\section*{Aharonov--Casher zero modes of the planar Pauli operator}

An electron of mass $m$ and charge $-e$, with $e>0$, moves in the whole $(x,y)$ plane. A static magnetic field $B=\partial_xA_y-\partial_yA_x$ points along the normal $\mathbf e_3$, and $B(x,y)$ is taken to be bounded and piecewise smooth. We use SI units, polar coordinates $(r,\theta)$, the Pauli matrices $\sigma_1,\sigma_2,\sigma_3$, the kinetic momentum $\boldsymbol\pi=-i\hbar\nabla+e\mathbf A$ and the flux quantum $\Phi_0=h/e$. For the gyromagnetic factor $g=2$ the Pauli operator is
\begin{equation}
H=\frac{\pi_x^2+\pi_y^2}{2m}+\frac{e\hbar B}{2m}\,\sigma_3 .
\label{eq:pauli}
\end{equation}
It acts on spinors $\psi=(u,w)^T$, where $u$ has spin up ($\sigma_3=+1$) and $w$ has spin down. A \emph{zero mode} is a nonzero square-integrable spinor with $H\psi=0$.

\subsection*{Problem 1. The supercharge}

Show that $H$ is the square of a Hermitian operator that anticommutes with $\sigma_3$, and reduce $H\psi=0$ to first-order equations.

\paragraph{Solution.}
The two momenta have the commutator $[\pi_x,\pi_y]=-i\hbar eB$. The combinations $\pi_\pm=\pi_x\pm i\pi_y$ are adjoints of each other and obey
\begin{equation}
\pi_\mp\pi_\pm=\pi_x^2+\pi_y^2\pm i[\pi_x,\pi_y]=\pi_x^2+\pi_y^2\pm e\hbar B .
\end{equation}
Define
\begin{equation}
D=\sigma_1\pi_x+\sigma_2\pi_y=\begin{pmatrix}0&\pi_-\\ \pi_+&0\end{pmatrix}.
\end{equation}
Its square is diagonal, and comparison with (\ref{eq:pauli}) gives
\begin{equation}
H=\frac{D^2}{2m}=\begin{pmatrix}H_\uparrow&0\\0&H_\downarrow\end{pmatrix},\qquad
H_\uparrow=\frac{\pi_-\pi_+}{2m},\qquad H_\downarrow=\frac{\pi_+\pi_-}{2m}.
\label{eq:square}
\end{equation}
Thus $H=Q^2$ with the supercharge $Q=D/\sqrt{2m}$, which is off-diagonal and therefore anticommutes with $\sigma_3$. The premise $g=2$ enters here: another value would add $(g-2)e\hbar B\sigma_3/4m$ to $Q^2$.

Since $\langle\psi|H|\psi\rangle=\|Q\psi\|^2$, no energy is negative, and a zero mode must satisfy $Q\psi=0$. Conversely, $Q\psi=0$ implies $H\psi=0$. The zero modes are therefore the square-integrable solutions of
\begin{equation}
\pi_+u=0,\qquad \pi_-w=0 .
\label{eq:first}
\end{equation}

\subsection*{Problem 2. Pairing of the positive levels}

Show that $H_\uparrow$ and $H_\downarrow$ have the same positive eigenvalues, with equal multiplicities, and construct the corresponding eigenvectors of $D$.

\paragraph{Solution.}
The factorised forms in (\ref{eq:square}) give the intertwining relations
\begin{equation}
H_\uparrow\pi_-=\pi_-H_\downarrow,\qquad H_\downarrow\pi_+=\pi_+H_\uparrow .
\label{eq:inter}
\end{equation}
Let $H_\downarrow w=Ew$ with $E>0$ and $\|w\|=1$. Then $\|\pi_-w\|^2=2mE$, so
\begin{equation}
u=\frac{\pi_-w}{\sqrt{2mE}}
\end{equation}
is normalised, and (\ref{eq:inter}) shows that $H_\uparrow u=Eu$. The inverse map is $w=\pi_+u/\sqrt{2mE}$, so the two eigenspaces have the same dimension. These two relations also say that $(u,\pm w)^T/\sqrt2$ are eigenvectors of $D$ with eigenvalues $\pm\sqrt{2mE}$. At $E=0$ we have $\pi_-w=0$ and the map produces no partner, which allows the two spin sectors to hold different numbers of zero modes.

\subsection*{Problem 3. Solving the first-order equations}

Let $\phi$ be a real solution of
\begin{equation}
\nabla^2\phi=\frac{eB}{\hbar}.
\label{eq:poisson}
\end{equation}
Find all solutions of (\ref{eq:first}) in terms of $\phi$ and $z=x+iy$, before imposing square integrability.

\paragraph{Solution.}
Choose the gauge
\begin{equation}
e\mathbf A=\hbar\,\mathbf e_3\times\nabla\phi=\hbar\,(-\partial_y\phi,\ \partial_x\phi),
\label{eq:gauge}
\end{equation}
whose curl gives the field $B$ by (\ref{eq:poisson}). Any other vector potential of this field in the plane differs by a gradient, which multiplies the spinors by a phase and leaves their norms unchanged. With $\partial_z=(\partial_x-i\partial_y)/2$ and $\partial_{\bar z}=(\partial_x+i\partial_y)/2$,
\begin{equation}
\begin{aligned}
\pi_-&=-2i\hbar\,(\partial_z+\partial_z\phi)=-2i\hbar\,e^{-\phi}\,\partial_z\,e^{\phi},\\
\pi_+&=-2i\hbar\,(\partial_{\bar z}-\partial_{\bar z}\phi)=-2i\hbar\,e^{\phi}\,\partial_{\bar z}\,e^{-\phi}.
\end{aligned}
\label{eq:factor}
\end{equation}
Equations (\ref{eq:first}) become $\partial_{\bar z}(e^{-\phi}u)=0$ and $\partial_z(e^{\phi}w)=0$. These are Cauchy--Riemann equations on the whole plane, so
\begin{equation}
u=f_\uparrow(z)\,e^{\phi},\qquad w=f_\downarrow(\bar z)\,e^{-\phi},
\label{eq:general}
\end{equation}
with entire functions $f_\uparrow$ and $f_\downarrow$. Each has a power series that converges everywhere. If its coefficients are $c_j$, the orthogonality of the factors $e^{\pm ij\theta}$ gives
\begin{equation}
\frac1{2\pi}\int_0^{2\pi}|f|^2\,d\theta=\sum_{j=0}^\infty|c_j|^2r^{2j}.
\label{eq:average}
\end{equation}
No term on the right is negative. With a weight that depends on $r$ alone, the norm is therefore finite only if every power present in $f$ has a finite norm by itself.

For a rotationally symmetric $\phi$, (\ref{eq:gauge}) gives $A_\theta=\hbar\phi'(r)/e$. By Stokes' theorem the flux through a circle of radius $r$ is then
\begin{equation}
\Phi(r)=2\pi rA_\theta=\Phi_0\,r\phi'(r).
\label{eq:flux}
\end{equation}

\subsection*{Problem 4. The uniform field}

For constant $B>0$, find the zero modes, their number per unit area and all eigenvalues of $H$.

\paragraph{Solution.}
With $\ell^2=\hbar/eB$, a solution of (\ref{eq:poisson}) is $\phi=r^2/4\ell^2$. The factor $e^{\phi}$ grows, so (\ref{eq:average}) excludes spin-up zero modes. In the spin-down sector every power $j=0,1,2,\dots$ is allowed:
\begin{equation}
w_j=\bar z^{\,j}e^{-r^2/4\ell^2},\qquad \|w_j\|^2=2\pi\ell^2\,(2\ell^2)^j\,j!\,.
\end{equation}
These functions are orthogonal, and summing the exponential series gives their density,
\begin{equation}
\sum_{j=0}^\infty\frac{|w_j|^2}{\|w_j\|^2}=\frac1{2\pi\ell^2}=\frac B{\Phi_0},
\end{equation}
which is one state per flux quantum.

The partner operators differ by a constant, which is the property of shape invariance:
\begin{equation}
H_\uparrow=H_\downarrow+\hbar\omega_c,\qquad \omega_c=\frac{eB}{m}.
\end{equation}
By Problem 2, a positive eigenvalue $E$ of $H_\downarrow$ is also one of $H_\uparrow$, so $E-\hbar\omega_c$ is again an eigenvalue of $H_\downarrow$. As no eigenvalue is negative, this descent must end at zero, and $E$ is a whole multiple of $\hbar\omega_c$. In the other direction, (\ref{eq:inter}) shows that $\pi_+$ raises the eigenvalue of $H_\downarrow$ by $\hbar\omega_c$. It annihilates no state, because $\|\pi_+w\|^2=2m\langle w|H_\uparrow|w\rangle\ge2m\hbar\omega_c\|w\|^2$. The functions $\pi_+^nw_j$ thus realise all the levels
\begin{equation}
E_n=n\hbar\omega_c,\qquad n=0,1,2,\dots
\label{eq:landau}
\end{equation}
The level $n=0$ has spin down, and each higher level occurs with both spins.

\subsection*{Problem 5. Counting the zero modes}

Let $B$ vanish outside a bounded region, inside which it may have any shape and may change sign. Write its total flux as $\Phi=\nu\Phi_0$. Count the zero modes.

\paragraph{Solution.}
The Green function of the planar Laplacian is $(2\pi)^{-1}\ln(r/L)$, with an arbitrary length $L$. Since $e/\hbar=2\pi/\Phi_0$,
\begin{equation}
\phi(\mathbf r)=\frac1{\Phi_0}\int B(\mathbf r')\ln\frac{|\mathbf r-\mathbf r'|}{L}\,d^2r' .
\end{equation}
Far from the field the logarithm is $\ln(r/L)+O(1/r)$. Hence, beyond some radius $r_0$,
\begin{equation}
\phi-\nu\ln(r/L)\quad\text{is bounded.}
\label{eq:asym}
\end{equation}
The rest of the argument uses just (\ref{eq:asym}) and the continuity of $\phi$.

Continuity makes the norm of (\ref{eq:general}) finite inside $r_0$. Outside, $e^{-2\phi}$ lies between two positive multiples of $r^{-2\nu}$. By (\ref{eq:average}), $w$ is square integrable if and only if
\begin{equation}
\sum_{j=0}^\infty|c_j|^2\int_{r_0}^\infty r^{2j+1-2\nu}\,dr<\infty .
\end{equation}
The integral converges for $j+1<\nu$. It diverges logarithmically for $j+1=\nu$ and as a power for $j+1>\nu$. For $u$ the sign of $\phi$ is reversed, and the condition is $j+1<-\nu$. At most one spin sector can therefore hold zero modes, and a basis of them is
\begin{equation}
\psi_j=\begin{pmatrix}0\\ \bar z^{\,j}e^{-\phi}\end{pmatrix}\quad(\Phi>0),\qquad
\psi_j=\begin{pmatrix}z^je^{\phi}\\0\end{pmatrix}\quad(\Phi<0),
\label{eq:modes}
\end{equation}
with $j=0,\dots,N-1$. Their number is that of the positive integers $j+1$ below $|\nu|$:
\begin{equation}
N=\begin{cases}\text{the largest integer strictly below }|\Phi|/\Phi_0,&\Phi\ne0,\\ 0,&\Phi=0.\end{cases}
\label{eq:count}
\end{equation}
This is the Aharonov--Casher theorem. Rearranging the field at fixed total flux changes the functions (\ref{eq:modes}) but leaves their number and their energy unchanged. The first zero mode requires more than one flux quantum, and three flux quanta bind two modes.

\subsection*{Problem 6. A flux spot}

Take $B=B_0>0$ for $r<R$ and $B=0$ outside. Find the probability $P_j$ that the electron in mode $j$ is inside the spot, and follow it as the flux falls to the threshold of that mode.

\paragraph{Solution.}
Here $\nu=\pi R^2B_0/\Phi_0$. With $\rho=r/R$, (\ref{eq:flux}) reads $\rho\,d\phi/d\rho=\nu\rho^2$ inside and $\rho\,d\phi/d\rho=\nu$ outside. Integrating, with $\phi$ continuous at the rim,
\begin{equation}
\phi=\begin{cases}\nu\rho^2/2,&\rho\le1,\\ \nu/2+\nu\ln\rho,&\rho\ge1.\end{cases}
\end{equation}
In terms of the lower incomplete gamma function $\gamma(a,b)=\int_0^b\xi^{a-1}e^{-\xi}d\xi$, the norm for $j+1<\nu$ is
\begin{equation}
\|\psi_j\|^2=\pi R^{2j+2}\left[\frac{\gamma(j+1,\nu)}{\nu^{j+1}}+\frac{e^{-\nu}}{\nu-j-1}\right].
\end{equation}
The first term comes from the inside and the second from the outside, so
\begin{equation}
P_j=\left[1+\frac{\nu^{j+1}e^{-\nu}}{(\nu-j-1)\,\gamma(j+1,\nu)}\right]^{-1}.
\label{eq:inside}
\end{equation}
As $\nu$ decreases to $j+1$, $P_j$ tends to zero. The mode keeps zero energy while its weight moves out to infinity, and at the threshold it is no longer normalisable.

The probability $P_j$ of (\ref{eq:inside}) is plotted against the flux number $\nu$ for the first four modes, and is drawn as zero where the mode does not exist. Each curve starts from zero at its threshold $\nu=j+1$ and rises towards one as further flux draws the mode into the spot. The vertical line marks the comparison spot of Problem 8, with $\nu_c=$ 4.56, where the mode $j=0$ lies almost wholly inside and the mode $j=3$ still lies mostly outside.

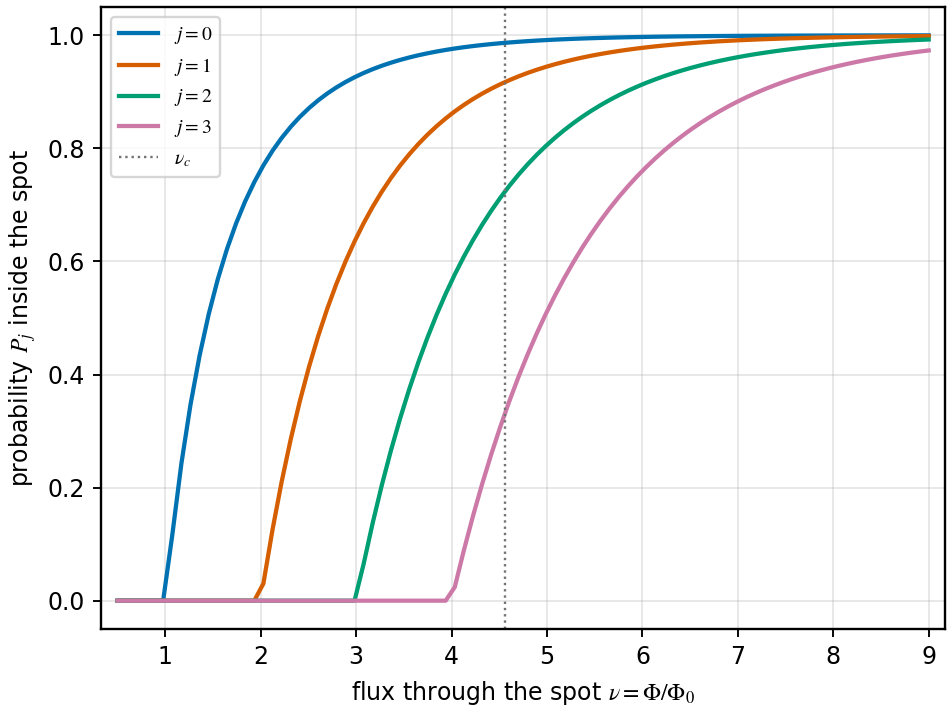

\subsection*{Problem 7. A Bi$_2$Se$_3$ surface under a ferromagnetic disc}

Model the surface state of Bi$_2$Se$_3$ by one isotropic Dirac cone on an infinite plane,
\begin{equation}
H_s=v_F\,(\sigma_1\pi_y-\sigma_2\pi_x),
\end{equation}
with a constant velocity $v_F$ and with energies measured from the Dirac point. A disc of radius $R$ fills the heights $s<\zeta<s+t$ above the plane, with $s>0$, and has the uniform magnetisation $M\mathbf e_3$, $M>0$. In this model the disc acts through its vector potential alone: exchange, Zeeman and electrostatic terms are set to zero. Relate $H_s$ to the Pauli operator and count its zero modes.

\paragraph{Solution.}
With the unitary matrix $S=\mathrm{diag}(1,-i)$,
\begin{equation}
H_s=v_F\begin{pmatrix}0&i\pi_-\\-i\pi_+&0\end{pmatrix}=v_F\,SDS^\dagger,\qquad H_s^2=2mv_F^2\,H .
\label{eq:dirac}
\end{equation}
The mass cancels in the product $mH$. Up to a spin rotation and a constant factor, $H_s$ is the supercharge itself, so it has the zero modes of $H$. For a uniform field, Problem 2 and (\ref{eq:landau}) give the levels $\pm v_F\sqrt{2ne\hbar B}$.

The vector potential of the disc is a sum of dipole potentials. With three-dimensional position vectors,
\begin{equation}
\mathbf A(\mathbf r)=\frac{\mu_0M}{4\pi}\int_{\rm disc}\frac{\mathbf e_3\times(\mathbf r-\mathbf r')}{|\mathbf r-\mathbf r'|^3}\,d^3r'
=-\frac{\mu_0M}{4\pi}\,\mathbf e_3\times\nabla\int_{\rm disc}\frac{d^3r'}{|\mathbf r-\mathbf r'|}.
\end{equation}
On the surface this already has the form (\ref{eq:gauge}). Returning to planar vectors, we read off
\begin{equation}
\phi(\mathbf r)=-\frac{\mu_0M}{2\Phi_0}\int_s^{s+t}d\zeta\int_{r'<R}\frac{d^2r'}{\sqrt{|\mathbf r-\mathbf r'|^2+\zeta^2}} .
\label{eq:disc}
\end{equation}
This function is smooth, bounded and rotationally symmetric. At large $r$ the integral approaches the volume $\pi R^2t$ divided by $r$, and (\ref{eq:flux}) gives the enclosed flux:
\begin{equation}
\phi\simeq-\frac{\pi\beta R}{2r},\qquad \frac{\Phi(r)}{\Phi_0}\simeq\frac{\pi\beta R}{2r},\qquad
\beta=\frac{\mu_0MtR}{\Phi_0}.
\end{equation}
The total flux is zero: all the flux that passes through the plane near the axis returns through it farther out. Condition (\ref{eq:asym}) holds with $\nu=0$, so Problem 5 applies although the field extends to infinity. It gives $N=0$ for every size and magnetisation of the disc. Each function $\bar z^{\,j}e^{-\phi}$ still solves (\ref{eq:first}), but it tends to $\bar z^{\,j}$ far away and cannot be normalised.

\subsection*{Problem 8. The potential in closed form}

Evaluate (\ref{eq:disc}) in the thin limit $s,t\to0$ at fixed $Mt$, and bound its difference from the potential of the actual disc. Find the central field $B_c$ in this limit. How many zero modes would a spot of radius $R$ and field $B_c$ hold, with no return flux?

\paragraph{Solution.}
At $\zeta=0$, use polar coordinates centred on $\mathbf r$. The area element cancels the denominator, and what remains is the integral over directions of the chord through the disc. A line at the angle $\alpha$ to the radial direction cuts a chord of length $2R\sqrt{1-\rho^2\sin^2\alpha}$. The thin limit is therefore
\begin{equation}
\phi_0=-2\beta\,U(\rho),\qquad U(\rho)=\int_0^{\alpha_0}\sqrt{1-\rho^2\sin^2\alpha}\;d\alpha,
\end{equation}
with $\alpha_0=\pi/2$ for $\rho\le1$ and $\alpha_0=\arcsin(1/\rho)$ for $\rho>1$. Let $\mathcal E(q)$ and $\mathcal K(q)$ be the complete elliptic integrals of $(1-q\sin^2\vartheta)^{1/2}$ and $(1-q\sin^2\vartheta)^{-1/2}$ over $0<\vartheta<\pi/2$. The substitution $\rho\sin\alpha=\sin\vartheta$ in the outer case gives
\begin{equation}
U(\rho)=\begin{cases}\mathcal E(\rho^2),&\rho\le1,\\
\rho\left[\mathcal E(\rho^{-2})-(1-\rho^{-2})\,\mathcal K(\rho^{-2})\right],&\rho>1.\end{cases}
\end{equation}

Raising a layer to the height $\zeta$ lowers the integrand of (\ref{eq:disc}) by $1/d-1/\sqrt{d^2+\zeta^2}$, where $d=|\mathbf r-\mathbf r'|$. This difference is positive, and its integral over the whole plane is $2\pi\zeta$, which bounds its integral over the disc. Integration over $\zeta$ yields, at every point,
\begin{equation}
0\le\phi-\phi_0\le\delta,\qquad \delta=\pi\beta\,\frac{s+t/2}{R}.
\label{eq:delta}
\end{equation}

Near the axis $U=\pi/2-\pi\rho^2/8+O(\rho^4)$, so $\nabla^2\phi_0=\pi\beta/R^2$ at the centre. By (\ref{eq:poisson}), the central field and the flux number of the comparison spot are
\begin{equation}
B_c=\frac{\mu_0Mt}{2R},\qquad \nu_c=\frac{\pi R^2B_c}{\Phi_0}=\frac{\pi\beta}{2}.
\end{equation}

We assume the model parameters $v_F=$ 500 km/s, $\mu_0M=$ 1.2 T, $R=$ 500 nm, $t=$ 20 nm and $s=$ 2 nm; the numbers that follow belong to this model. They are $\beta=$ 2.90, $\delta=$ 0.219, $B_c=$ 24 mT and $\nu_c=$ 4.56. By (\ref{eq:count}) the spot would hold four spin-down zero modes, $j=0,1,2,3$. In a uniform field $B_c$ the first positive level of $H_s$ would lie at
\begin{equation}
\Delta=v_F\sqrt{2e\hbar B_c},
\end{equation}
which is 2.81 meV. This is less than a fiftieth of the bulk band gap of Bi$_2$Se$_3$, 0.3 eV (compiled value, Park 2016).

\subsection*{Problem 9. What remains of the four modes}

For the disc with its return flux, cut off the functions $\bar z^{\,j}e^{-\phi}$ at a finite radius. Bound the root-mean-square energy of the resulting states, and find a time for which an electron prepared in one of them stays in it with a probability above $3/4$.

\paragraph{Solution.}
Choose $\chi(\rho)=1$ for $\rho\le2$, $\chi=2-\rho/2$ for $2\le\rho\le4$ and $\chi=0$ beyond. The states
\begin{equation}
\tilde\psi_j=S\begin{pmatrix}0\\ \chi\,\bar z^{\,j}e^{-\phi}\end{pmatrix}
\end{equation}
are normalisable, and their angular factors make them mutually orthogonal. In (\ref{eq:factor}) the derivative $\partial_z$ annihilates $\bar z^{\,j}$ and acts on the cutoff, with $|\partial_z\chi|=|\chi'(\rho)|/2R$. By (\ref{eq:dirac}), the mean square energy is
\begin{equation}
\varepsilon_j^2=\frac{\|H_s\tilde\psi_j\|^2}{\|\tilde\psi_j\|^2}
=\left(\frac{\hbar v_F}{R}\right)^2\frac{\int_0^4\chi'^2\rho^{2j+1}e^{-2\phi}\,d\rho}{\int_0^4\chi^2\rho^{2j+1}e^{-2\phi}\,d\rho}.
\end{equation}
By (\ref{eq:delta}), $e^{-2\phi}$ lies between $e^{-2\delta}e^{4\beta U}$ and $e^{4\beta U}$. Using the upper value in the numerator and the lower one in the denominator gives a bound for the disc of finite thickness:
\begin{equation}
\varepsilon_j\le\bar\varepsilon_j=e^{\delta}\,\frac{\hbar v_F}{R}
\left[\frac{\frac14\int_2^4\rho^{2j+1}e^{4\beta U}\,d\rho}{\int_0^4\chi^2\rho^{2j+1}e^{4\beta U}\,d\rho}\right]^{1/2}.
\label{eq:bound}
\end{equation}

The modulus of a complex number is at least its real part, and $\cos\xi\ge1-\xi^2/2$ for real $\xi$. Applied to the spectral decomposition of the normalised state, these inequalities bound the amplitude for remaining in it after a time $\tau$:
\begin{equation}
\left|\left\langle e^{-iH_s\tau/\hbar}\right\rangle\right|\ge\left\langle\cos\frac{H_s\tau}{\hbar}\right\rangle\ge1-\frac{\bar\varepsilon_j^{\,2}\tau^2}{2\hbar^2}.
\end{equation}
Up to the time $\tau_j=\hbar/2\bar\varepsilon_j$ the amplitude is at least $7/8$, so the probability exceeds $3/4$. The table lists $P_j$ from (\ref{eq:inside}) for the comparison spot, and $\bar\varepsilon_j$ and $\tau_j$ for the disc, from numerical integration of (\ref{eq:bound}).

\begin{center}
\begin{tabular}{cccc}
$j$ & $P_j$ (spot) & $\bar\varepsilon_j$ ($\mu$eV) & $\tau_j$ (ps)\\
\hline
0 & 0.987 & 1.83 & 180\\
1 & 0.917 & 11.9 & 27.7\\
2 & 0.723 & 61.5 & 5.35\\
3 & 0.330 & 279 & 1.18
\end{tabular}
\end{center}

The model surface under the disc has no zero mode, because the total flux vanishes. It does have four orthogonal spin-down states, confined to $r\le4R$, whose root-mean-square energies are all below $\Delta/5$. The bound $\bar\varepsilon_j$ rises from $j=0$ to $j=3$. An electron prepared in the state $j=0$ stays in it with a probability above $3/4$ for at least 180 ps, more than a hundred times the time $R/v_F=$ 1 ps needed to travel one disc radius at the velocity $v_F$.